Dear colleague,

The mean energy that N$_2$ molecules lose on striking your hot tungsten filament, recorded against beam energy, fixes the two parameters of the hard-cube model: the effective mass $M$ of the recoiling surface element and the surface temperature $T_s$. Take the following values, made for the exercise, of the mean loss $L$ per collision at normal energy $E$:
\begin{center}
\begin{tabular}{lccccc}
$E$ (eV) & 0.50 & 0.80 & 1.10 & 1.40 & 1.70 \\
$L$ (meV) & 129 & 236 & 354 & 460 & 579
\end{tabular}
\end{center}
Each $L$ has an independent error of standard deviation $s=4$ meV; I take the energies as free of error.

I treat the molecule as a structureless, nonreacting particle of mass $m=28.01$ amu. It collides once, instantaneously and elastically, with a flat cube that moves freely along the surface normal. Its tangential velocity is unchanged, and there is no attractive potential. Count normal velocities positive into the surface, $v>0$ for the molecule and $u$ for the cube, and put $\mu=m/M$ and $E=mv^2/2$. Conservation of momentum and energy gives the molecule's final velocity and energy loss,
\begin{equation}
v'=\frac{(\mu-1)v+2u}{1+\mu},\qquad
\Delta E=\frac m2\,(v^2-v'^2)=\frac{2m(v-u)(\mu v+u)}{(1+\mu)^2}.
\end{equation}

Let $u$ be Maxwellian with variance $w^2=kT_s/M$, where $k$ is Boltzmann's constant. Write $x=u/w$ and $z=v/w=\sqrt{2E/(\mu kT_s)}$, and let $\phi$ be the standard normal density and $\Phi$ its cumulative distribution. Collisions occur at a rate proportional to the closing speed, so their weight is $(z-x)\phi(x)$ for $x<z$. Integration by parts with $\phi'=-x\phi$ yields
\begin{equation}
W=\int_{-\infty}^{z}(z-x)\phi(x)\,dx=z\Phi(z)+\phi(z),
\end{equation}
\begin{equation}
\int_{-\infty}^{z}(z-x)^2(\mu z+x)\phi(x)\,dx=(\mu z^2-2)W+\mu z\Phi(z).
\end{equation}
The second integral, divided by $W$ and multiplied by $2mw^2/(1+\mu)^2$, is the mean loss:
\begin{equation}\label{eq:full}
L=A\left[E-\left(1-\frac{\mu g}{2}\right)kT_s\right],\qquad
A=\frac{4\mu}{(1+\mu)^2},\qquad g=\frac{z\Phi(z)}{W}.
\end{equation}
Since $z\Phi/\phi$ increases from zero without bound, $g$ rises from 0 towards 1. For a molecule much faster than the cube, $z\gg1$, therefore
\begin{equation}\label{eq:line}
L=A(E-E_0),\qquad E_0=\left(1-\frac{\mu}{2}\right)kT_s .
\end{equation}
Because $g<1$, the mean loss \eqref{eq:full} lies below this line, so molecules with $E<E_0$ gain energy from the surface on average.

Now fit the line to your $n=5$ points by least squares. With bars for averages over the points and $S=\sum_i(E_i-\bar E)^2$,
\begin{equation}
A=\frac1S\sum_i(E_i-\bar E)L_i,\qquad E_0=\bar E-\frac{\bar L}{A}.
\end{equation}
This gives $A=0.3747$ and $E_0=162$ meV, with $\chi^2=2.7$ for three degrees of freedom. The slope is unchanged under $\mu\to1/\mu$, so two mass ratios fit it. The larger, 8.56, exceeds 2 and would turn the positive $E_0$ into a negative temperature. The remaining solution is
\begin{equation}
\mu=\frac{1-\sqrt{1-A}}{1+\sqrt{1-A}},\qquad M=\frac m\mu,\qquad
T_s=\frac{E_0}{k(1-\mu/2)}.
\end{equation}

Your errors enter through $\bar L$ and $A$, whose standard deviations are $s/\sqrt n$ and $s/\sqrt S$. The two are uncorrelated because $\sum_i(E_i-\bar E)=0$. To first order in the errors,
\begin{equation}
\frac{\delta\mu}{\mu}=-\frac{\delta M}{M}=\frac{1+\mu}{1-\mu}\,\frac{\delta A}{A},\qquad
\delta E_0=-\frac{\delta\bar L}{A}+(\bar E-E_0)\frac{\delta A}{A}.
\end{equation}
Inserting these in $\delta T_s/T_s=\delta E_0/E_0+\delta\mu/(2-\mu)$ gives
\begin{equation}\label{eq:dT}
\frac{\delta T_s}{T_s}=-\frac{\delta\bar L}{AE_0}+C\,\frac{\delta A}{A},\qquad
C=\frac{\bar E-E_0}{E_0}+\frac{\mu(1+\mu)}{(1-\mu)(2-\mu)}.
\end{equation}
The variances of uncorrelated terms add, so the standard deviations are
\begin{equation}
\frac{\sigma_\mu}{\mu}=\frac{1+\mu}{1-\mu}\,\frac{s}{A\sqrt S},\qquad
\frac{\sigma_T}{T_s}=\frac sA\sqrt{\frac{1}{nE_0^2}+\frac{C^2}{S}}.
\end{equation}
The model's parameters are then
\begin{equation}
\mu=0.1168\pm 0.0017,\qquad
M=(239.7\pm 3.4)\ \mathrm{amu},\qquad
T_s=(1991\pm 144)\ \mathrm{K}.
\end{equation}
The cube has the mass of $1.30\pm 0.02$ tungsten atoms of 183.84 amu each. The relative error is 1.4 percent for the mass but 7.3 percent for the temperature, because extrapolating from $\bar E$ down to $E_0$ supplies most of the factor $C=5.9$ that magnifies the slope error. The shared slope error also correlates $\mu$ and $T_s$, with coefficient $\rho=CsT_s/(A\sqrt S\,\sigma_T)=0.91$.

These values let you check the approximation $z\gg1$ and the assumption that one collision turns the molecule round. At $E=E_0$ we have $z=\sqrt{(2-\mu)/\mu}=4.0$. The term dropped in \eqref{eq:line}, of magnitude $A\mu(1-g)kT_s/2$, is there below a thousandth of $s$, and it decreases as $E$ rises. A single collision fails to turn the molecule round when $v'>0$, that is, when $x>(1-\mu)z/2$. Integrating the weight $(z-x)\phi(x)/W$ from this bound to $z$ gives 0.047 percent of the collisions at your lowest beam energy.

Does the straight line hold all the way from your data down to the intercept that fixes $T_s$? The plot shows your five losses against $E$, together with the fitted line and the full mean loss \eqref{eq:full} for $\mu=0.1168$ and $T_s=1991$ K. The two curves are indistinguishable on this scale and cross from loss to gain at $E_0=162$ meV, well below your lowest energy of 0.50 eV, so the long extrapolation magnifies the slope error but stays within the range where the line is valid.

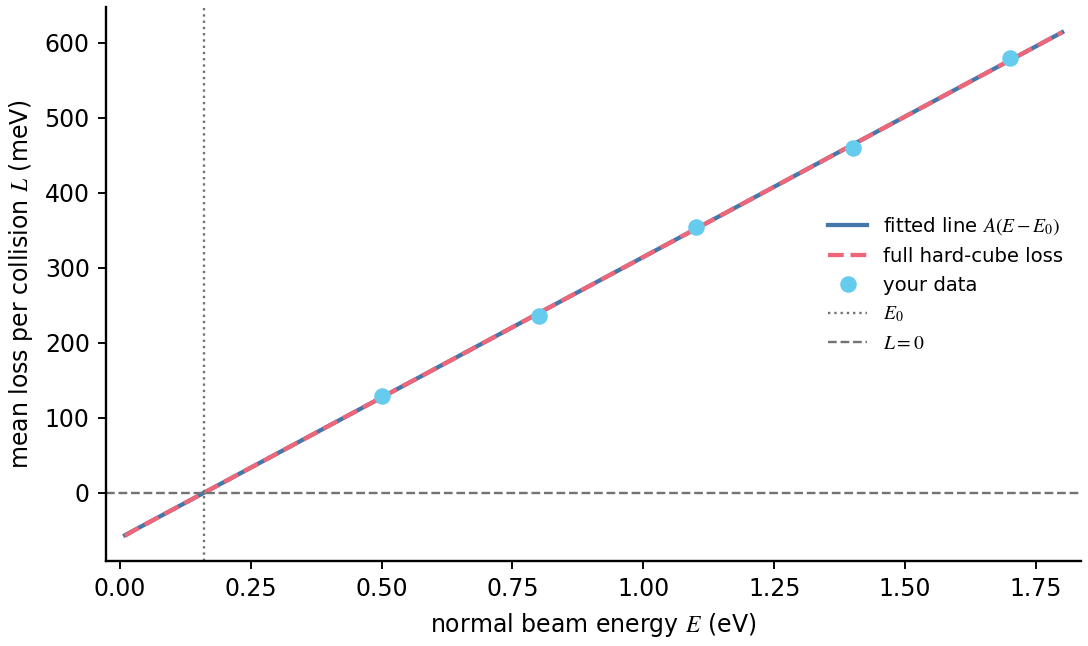

An offset $b$ common to all the losses leaves $A$, $\mu$ and the residuals unchanged, but by \eqref{eq:dT} it shifts the inferred temperature by
\begin{equation}
\delta T_s=-\frac{b}{Ak(1-\mu/2)}.
\end{equation}
If we add a square attractive well of depth $D$ in front of the cube, the impact energy becomes $E+D$. The loss averaged over all collisions, those that end in trapping included, then acquires the offset $b=AD$. An assumed depth of 20 meV would make the inferred temperature too low by 246 K, which exceeds $\sigma_T$. With a well, the intercept determines the combination $E_0=(1-\mu/2)kT_s-D$, so to obtain $D$ from this line you need a separate measurement of the filament temperature.